# Tilting a film to find its hidden boundaries

A MoS₂ monolayer can contain domains turned by 180° that share every diffraction spot position. A transistor channel laid across two of them contains a boundary. To map the domains, a microscopist images the film with the electrons of one spot, so the intensity of that spot has to tell them apart.

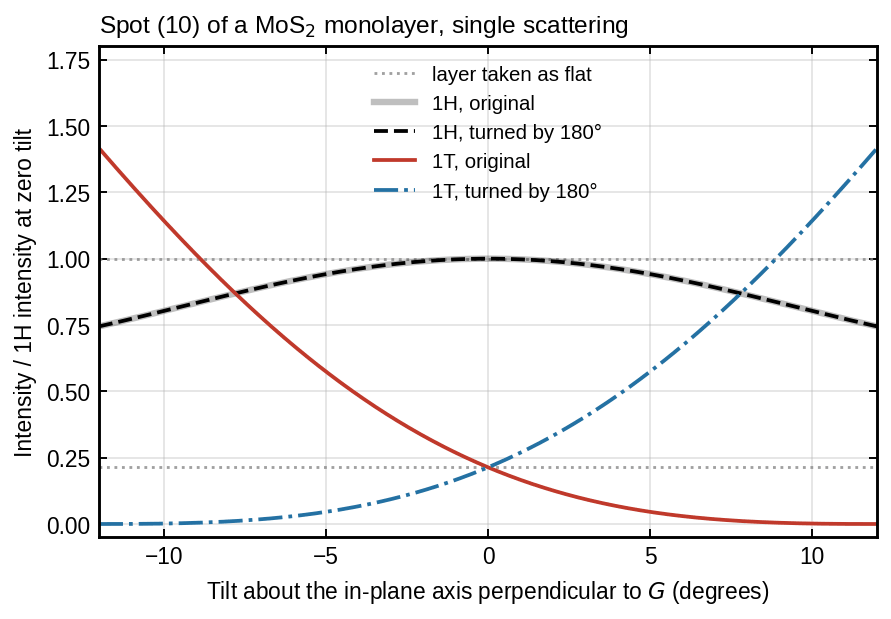

## What each set of curves adds

The dotted lines treat the layer as flat. Their heights separate two structures. Both have one sulfur atom above the molybdenum plane and one below it for each molybdenum. In 1H the lower sulfur sits directly under the upper one; in 1T the two are displaced sideways from molybdenum in opposite directions. Each structure has only one line, so orientation leaves no trace.

The grey and dashed black curves give the 1H atoms their true heights. Tilt now changes the intensity, but equally for both orientations: the layer is its own mirror image, top to bottom.

1T lacks that mirror. Tilt shifts its sulfur waves towards cancelling the molybdenum wave in one orientation and away from it in the other. Hence the red and blue curves part on either side of zero.

## Choosing a working tilt

Suppose a 1T film ripples by ±2°. With the stage at zero, follow red and blue from −2° to +2°: both sweep the same range, about 0.13 to 0.33. A ripple can pass for a domain.

Now set the stage to +5°, so that local tilts run from 3° to 7°. The brightest red patch reaches about 0.09, while the dimmest blue one still gives about 0.4. The ranges no longer overlap, and a single threshold sorts the domains. The stage tilt has to exceed the ripple, and the figure shows what a larger one would gain.

For 1H no stage angle helps within this calculation, which uses model atoms and lets each electron scatter only once. Multiple scattering can distinguish the 1H orientations, so their map must rest on that subtler signal.